# Piezoelectric bowing in InGaN on GaN

**Lecturer:** We take a uniform layer of $\mathrm{In}_x\mathrm{Ga}_{1-x}\mathrm{N}$, grown along the $c$ axis on a thick GaN substrate. The claim is that its piezoelectric polarisation depends on composition as

$$P_{\rm pz}(x)=\eta x\,\big[K_G+(K_B-K_G)\,x\big],\qquad K=2\left(e_{31}-e_{33}\frac{C_{13}}{C_{33}}\right).$$

The index $G$ marks GaN and $B$ marks the other end compound, InN.

**Student:** I object already. The misfit is linear in $x$, and you interpolate $K$ linearly as well. Linear inputs should give a straight line.

**Lecturer:** A sum of two linear functions is a straight line. Here the two are multiplied, and their product has a term in $x^2$. What has to be shown is that $K$ is the right factor and that the product is the right combination. We shall do it twice, first through forces and then through energy.

## Conventions

**Student:** Then fix the signs first.

**Lecturer:** Axis 3 points along $+c$, and axes 1 and 2 lie in the plane. Tensile strain and tensile stress are positive. Strain is measured from the unstrained alloy of the same composition. Stress and polarisation are counted per unstrained area, and the field $E$ along axis 3 is voltage per unstrained thickness. The piezoelectric constants are derivatives of polarisation with respect to strain at zero field.

**Student:** And $P_{\rm pz}$ is the whole polarisation?

**Lecturer:** No. It is the change that strain produces at $E=0$ and fixed composition. The spontaneous part $P_{\rm sp}(x)$ is what remains at zero strain, so $P_{\rm pz}=0$ there by definition.

**Student:** What is $\eta$?

**Lecturer:** Let the in-plane lattice constant of the free alloy be linear in composition, $a(x)=a_G+(a_B-a_G)x$. The substrate imposes $a_G$ on the layer. With the mismatch referred to the substrate,

$$\varepsilon=\frac{a_G-a(x)}{a_G}=\eta x,\qquad \eta=\frac{a_G-a_B}{a_G}.$$

If $a_B>a_G$, then $\eta<0$ and the layer is compressed. We use this $\varepsilon$ as the in-plane strain, $\varepsilon_1=\varepsilon_2=\varepsilon$.

**Student:** You divided by $a_G$, yet you measure strain from the free alloy. Shouldn't you divide by $a(x)$?

**Lecturer:** The two choices agree to first order in $\eta x$. They differ at second order, so your point matters for a quadratic result. For now $\varepsilon=\eta x$ is a premise, and at the end we shall work out what the other choice does.

## First derivation: force balance

**Lecturer:** Wurtzite symmetry and equal in-plane strains leave no shear. At zero field, Hooke's law for the stress along the growth axis reads

$$\sigma_3=C_{13}(\varepsilon_1+\varepsilon_2)+C_{33}\varepsilon_3=2C_{13}\varepsilon+C_{33}\varepsilon_3 .$$

The top surface is free, so $\sigma_3=0$ there. In a laterally uniform layer, equilibrium requires $d\sigma_3/dz=0$, and $\sigma_3$ vanishes throughout the layer. Therefore

$$\varepsilon_3=-\frac{2C_{13}}{C_{33}}\,\varepsilon .$$

**Student:** I would have kept the volume constant and written $\varepsilon_3=-2\varepsilon$.

**Lecturer:** Put that into Hooke's law. The stress becomes $2(C_{13}-C_{33})\varepsilon$, which vanishes for nonzero strain if and only if $C_{13}=C_{33}$. The free surface sets a force and leaves the volume to adjust. To first order the relative volume change is

$$2\varepsilon+\varepsilon_3=2\varepsilon\left(1-\frac{C_{13}}{C_{33}}\right).$$

**Student:** Fine. Now the polarisation.

**Lecturer:** The direct piezoelectric law at zero field gives

$$P_{\rm pz}=e_{31}(\varepsilon_1+\varepsilon_2)+e_{33}\varepsilon_3 .$$

Insert the three strains:

$$P_{\rm pz}=2e_{31}\varepsilon-2e_{33}\frac{C_{13}}{C_{33}}\varepsilon=K\varepsilon .$$

The factor 2 in the first term counts the two in-plane directions. In the second term it has the same origin, because both directions contribute to the vertical strain.

**Student:** So $K$ is not a piezoelectric constant of the crystal in the usual sense.

**Lecturer:** It is the response to equal biaxial strain with the third direction free to relax. If the vertical strain were held at zero instead, the same law would give $2e_{31}$.

**Student:** And now the alloy?

**Lecturer:** For the alloy of composition $x$ we need its own $K(x)$ at its own strain $\varepsilon=\eta x$. The premise for the constants is

$$K(x)=K_G+(K_B-K_G)x .$$

Multiplying gives

$$P_{\rm pz}(x)=K(x)\,\eta x=\eta K_G\,x+\eta(K_B-K_G)\,x^2 ,$$

which is the claimed result.

**Student:** Check the ends for me.

**Lecturer:** At $x=0$ there is no misfit and $P_{\rm pz}=0$. At $x=1$ the bracket is $K_B$ and $P_{\rm pz}=\eta K_B$. The second derivative is $2\eta(K_B-K_G)$ at every composition. The curvature vanishes if $\eta=0$ or if $K_B=K_G$.

## Second derivation: energy and a path in composition

**Student:** That was one multiplication at the end. I would trust it more if you reached $K$ without computing how much polarisation a strain produces.

**Lecturer:** Then we apply a field and ask for the stress. Let $G$ be the electric enthalpy per unstrained volume. Its arguments are the in-plane strain $\varepsilon$, the vertical strain $\varepsilon_3$ and the field $E$. At fixed composition and temperature,

$$dG=2\sigma_1\,d\varepsilon+\sigma_3\,d\varepsilon_3-D\,dE .$$

The 2 appears because $\sigma_1=\sigma_2$ does work along two axes. Here $D$ is the electric displacement along axis 3.

**Student:** The vertical strain is not under your control, though.

**Lecturer:** It adjusts until $\sigma_3=0$. Call the enthalpy after this adjustment $\tilde G(\varepsilon,E)$. Since $\sigma_3=0$, the middle term drops out:

$$d\tilde G=2\sigma_1\,d\varepsilon-D\,dE .$$

For a smooth $\tilde G$ the mixed second derivatives are equal, and therefore

$$\left(\frac{\partial D}{\partial\varepsilon}\right)_E=-2\left(\frac{\partial\sigma_1}{\partial E}\right)_\varepsilon ,$$

with $\sigma_3=0$ on both sides.

**Student:** So the left side is what I want, and the right side is a different experiment.

**Lecturer:** Yes. Hold the in-plane dimensions fixed, leave the top free, apply a field and find the in-plane stress. The converse piezoelectric laws are

$$\sigma_1=(C_{11}+C_{12})\varepsilon+C_{13}\varepsilon_3-e_{31}E,$$

$$\sigma_3=2C_{13}\varepsilon+C_{33}\varepsilon_3-e_{33}E .$$

Setting $\sigma_3=0$ gives

$$\varepsilon_3=\frac{e_{33}E-2C_{13}\varepsilon}{C_{33}} .$$

At fixed $\varepsilon$ the vertical strain changes with field at the rate $e_{33}/C_{33}$. The in-plane stress then changes at the rate

$$\left(\frac{\partial\sigma_1}{\partial E}\right)_\varepsilon=\frac{C_{13}e_{33}}{C_{33}}-e_{31}=-\frac K2 .$$

The reciprocity relation turns this into $(\partial D/\partial\varepsilon)_E=K$.

**Student:** You used the same symbols $e_{31}$ and $e_{33}$ in the stress laws. Is that not the direct law smuggled in?

**Lecturer:** The constants in the stress laws can be defined by the stress per field at fixed strain. Their equality with the direct constants follows from the mixed derivatives of $G$ before relaxation. For example,

$$\left(\frac{\partial\sigma_3}{\partial E}\right)_{\varepsilon,\varepsilon_3}=-\left(\frac{\partial D}{\partial\varepsilon_3}\right)_{\varepsilon,E}=-e_{33}.$$

The existence of $G$ is thus a premise of this route. The first route did not need it.

**Student:** And $D$ is not $P_{\rm pz}$.

**Lecturer:** At $E=0$ we have $D=P_{\rm sp}(x)+P_{\rm pz}$. At fixed $x$ the spontaneous part does not depend on $\varepsilon$, so

$$\left(\frac{\partial P_{\rm pz}}{\partial\varepsilon}\right)_x=K(x).$$

**Student:** Then I can finish it. I add indium in small steps. Each step adds a strain $d\varepsilon=\eta\,dx$, hence a polarisation $K\,d\varepsilon$. I integrate:

$$\int_0^x\big[K_G+(K_B-K_G)t\big]\eta\,dt=\eta K_Gx+\tfrac12\eta(K_B-K_G)x^2 .$$

That is half your bowing. The formula is wrong by a factor of two.

**Lecturer:** Test your expression at $x=1$. It gives $\eta(K_G+K_B)/2$. A layer of pure $B$ at strain $\eta$ has the response $K_B$ over the whole range of strain from $0$ to $\eta$, so its polarisation is $\eta K_B$. Your sum fails there unless $\eta=0$ or $K_G=K_B$.

**Student:** Where did I lose the other half?

**Lecturer:** Each step also changes the alloy that already carries strain. Treat $P_{\rm pz}$ as a function of the two variables $\varepsilon$ and $x$. Its full change is

$$dP_{\rm pz}=\left(\frac{\partial P_{\rm pz}}{\partial\varepsilon}\right)_x d\varepsilon+\left(\frac{\partial P_{\rm pz}}{\partial x}\right)_\varepsilon dx .$$

You kept the first term.

**Student:** How do I get the second without the product $K\varepsilon$ that I am meant to avoid?

**Lecturer:** From its own slope in strain. Exchange the order of differentiation:

$$\frac{\partial}{\partial\varepsilon}\left(\frac{\partial P_{\rm pz}}{\partial x}\right)_\varepsilon=\frac{dK}{dx}=K_B-K_G .$$

At zero strain $P_{\rm pz}$ vanishes for every composition, and so does its derivative with respect to $x$. Integrating from zero strain gives

$$\left(\frac{\partial P_{\rm pz}}{\partial x}\right)_\varepsilon=(K_B-K_G)\,\varepsilon .$$

**Student:** And along my path the strain at composition $t$ is $\eta t$.

**Lecturer:** So the missing contribution is

$$\int_0^x(K_B-K_G)\,\eta t\,dt=\tfrac12\eta(K_B-K_G)x^2 .$$

Add it to yours:

$$P_{\rm pz}(x)=\eta K_Gx+\eta(K_B-K_G)x^2=\eta x\big[K_G+(K_B-K_G)x\big].$$

The result is the same as before. This route also splits the quadratic term into two equal parts. One half arises because new strain acts on a changed alloy. The other half arises because the changed alloy acts on strain already present.

## Bowing relative to the straight line

**Student:** People quote a bowing parameter. Which number is it here?

**Lecturer:** It depends on the convention. Define $b$ by the departure from the chord between the two ends:

$$P_{\rm pz}(x)=x\,P_{\rm pz}(1)+(1-x)\,P_{\rm pz}(0)-b\,x(1-x).$$

With $P_{\rm pz}(0)=0$ and $P_{\rm pz}(1)=\eta K_B$, comparing the coefficients of $x^2$ gives

$$b=\eta(K_B-K_G).$$

The linear coefficient is then $\eta K_B-b=\eta K_G$, as it must be.

**Student:** At low indium content, should I use the chord $\eta K_Bx$ or the tangent $\eta K_Gx$ if I want a straight line?

**Lecturer:** Compare their errors. The full result minus the tangent is $bx^2$. The chord minus the full result is $bx(1-x)$. For $b\neq0$ and $0<x<1$, the ratio of the second to the first is $(1-x)/x$. The tangent is therefore closer for $x<1/2$, whatever the values of the constants.

## A numerical case

**Student:** Give me numbers, with their origin.

**Lecturer:** For GaN we take $C_{33}=$ 398 GPa, a compiled value (Oses 2018). The other constants are assumed parameters of a model InGaN layer, so the polarisations below belong to the model.

| Quantity | GaN end | InN end |
|---|---:|---:|
| $e_{31}$ (C/m²) | −0.4, assumed | −0.5, assumed |
| $e_{33}$ (C/m²) | 0.7, assumed | 0.9, assumed |
| $C_{13}$ (GPa) | 100, assumed | 90, assumed |
| $C_{33}$ (GPa) | 398, compiled | 220, assumed |
| $K$ (C/m²) | −1.15 | −1.74 |

The assumed misfit coefficient is $\eta=$ −0.1. The bowing parameter follows as $b=$ 0.0585 C/m².

**Student:** Both $\eta$ and $K_G$ are negative, so the initial slope is positive.

**Lecturer:** Right. In this model the compressed layer has $P_{\rm pz}$ along $+c$. Three compositions give:

| $x$ | Tangent (C/m²) | Full result (C/m²) | Chord (C/m²) |
|---:|---:|---:|---:|
| 0.05 | 0.00576 | 0.00590 | 0.00868 |
| 0.1 | 0.0115 | 0.0121 | 0.0174 |
| 0.15 | 0.0173 | 0.0186 | 0.0260 |

At $x=$ 0.1 the quadratic term is 5.08 percent of the linear one. Divided by the elementary charge, the full result there corresponds to 7.55 × 10¹² charges per cm² of unstrained layer area.

**Student:** The quadratic term is small there. Why keep it?

**Lecturer:** Its ratio to the linear term is $x(K_B-K_G)/K_G$, which grows in proportion to $x$. You can decide from that ratio and the accuracy you need. The chord replaces $K(x)$ by $K_B$, and at the same composition its error is 43.5 percent of the full result.

The full result leaves $x=0$ along the tangent and bends upward until it meets the chord at $x=1$. All three are plotted against composition for the model layer, with $\eta=$ −0.1, $K_G=$ −1.15 C/m² and $K_B=$ −1.74 C/m² held fixed. At the marked composition $x=1/2$ the full result lies midway between the two straight lines, and below it the tangent is the closer one.

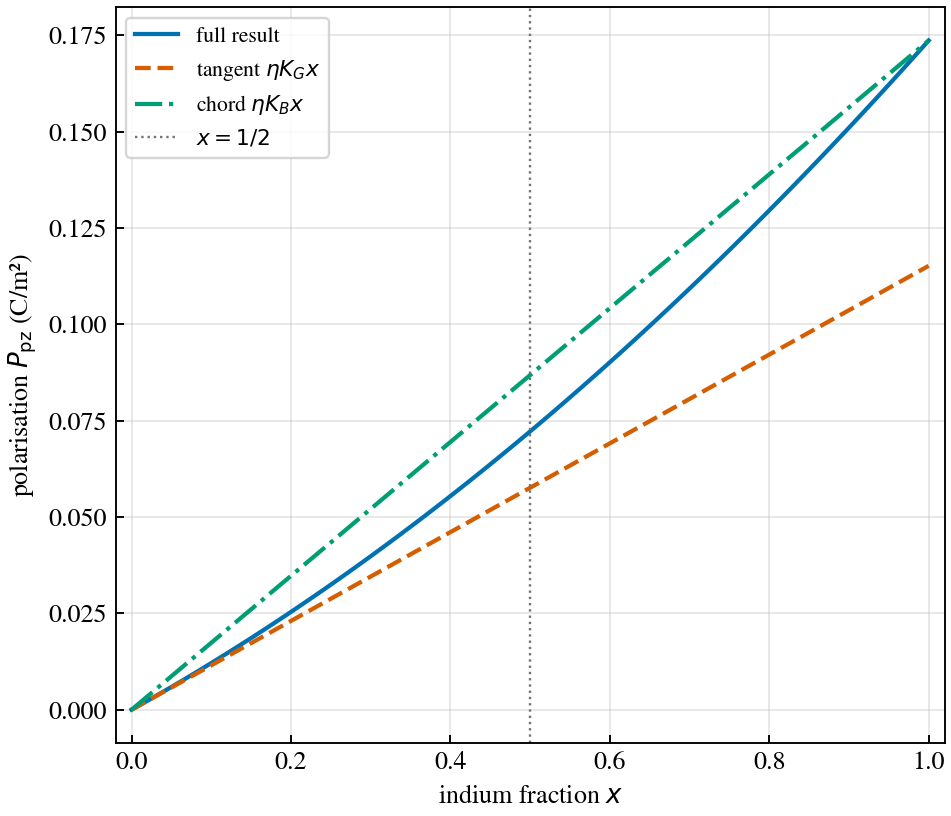

## What each route assumes

**Student:** Now separate the premises. What do both routes share?

**Lecturer:** Both take a uniform, coherent layer on a substrate that keeps its lattice constant. The growth axis is $c$, the top surface is free of stress, and $P_{\rm pz}$ is taken at zero field. Elasticity and piezoelectricity are linear in strain. Finally, the in-plane strain is $\eta x$, and $K$ is linear in $x$.

**Student:** And what belongs to the first route alone?

**Lecturer:** It uses the direct piezoelectric law and Hooke's law at zero field. It works at one composition at a time, so it needs no derivative of $K$ with respect to $x$. It also needs no energy function.

**Student:** The second?

**Lecturer:** It uses the converse law in place of the direct one. It requires a smooth electric enthalpy, so that the mixed derivatives are equal and the response is reversible. It also requires $P_{\rm pz}$ to be a smooth function of strain and composition, with the value zero at zero strain.

**Student:** I still distrust the linear $K$. Suppose I interpolate the four constants $e_{31}$, $e_{33}$, $C_{13}$ and $C_{33}$ linearly instead.

**Lecturer:** Then $K$ contains a product divided by a linear function, and linearity of $K$ no longer follows. Write $\Delta$ for the value at $B$ minus the value at $G$. Differentiating the definition of $K$ at $x=0$ gives

$$K'(0)=2\left[\Delta e_{31}-\frac{C_{13}}{C_{33}}\Delta e_{33}-\frac{e_{33}}{C_{33}}\left(\Delta C_{13}-\frac{C_{13}}{C_{33}}\Delta C_{33}\right)\right],$$

with the undifferenced constants taken for GaN. The coefficient of $x^2$ in the expansion of $P_{\rm pz}$ about $x=0$ becomes $\eta K'(0)$.

**Student:** How far is that from $\eta(K_B-K_G)$ in your model?

**Lecturer:** It is 0.0423 C/m² instead of 0.0585 C/m². The ends $x=0$ and $x=1$ and the initial slope of $P_{\rm pz}$ are unchanged. So "linear alloy constants" has to name which constants are linear. In our result it is $K$ itself.

**Student:** And my earlier complaint about dividing by $a(x)$?

**Lecturer:** Since $a(x)=a_G(1-\eta x)$, the strain referred to the free alloy is

$$\varepsilon=\frac{a_G-a(x)}{a(x)}=\frac{\eta x}{1-\eta x}=\eta x+\eta^2x^2+\dots$$

With $K$ linear in $x$ again, the coefficient of $x^2$ becomes

$$\eta(K_B-K_G)+\eta^2K_G .$$

In the model this is 0.0469 C/m².

**Student:** So should we add that term to the result?

**Lecturer:** Not by itself. If the polarisation also had a term $\tfrac12L\varepsilon^2$, with $L$ a second-order piezoelectric coefficient, it would contribute $\tfrac12L\eta^2x^2$. That is of the same order in $\eta$ and $x$ as the term from the strain reference. A treatment to order $\eta^2$ has to include both. At first order in $\eta$, with $K$ linear in composition, what remains is

$$P_{\rm pz}(x)=\eta x\big[K_G+(K_B-K_G)x\big].$$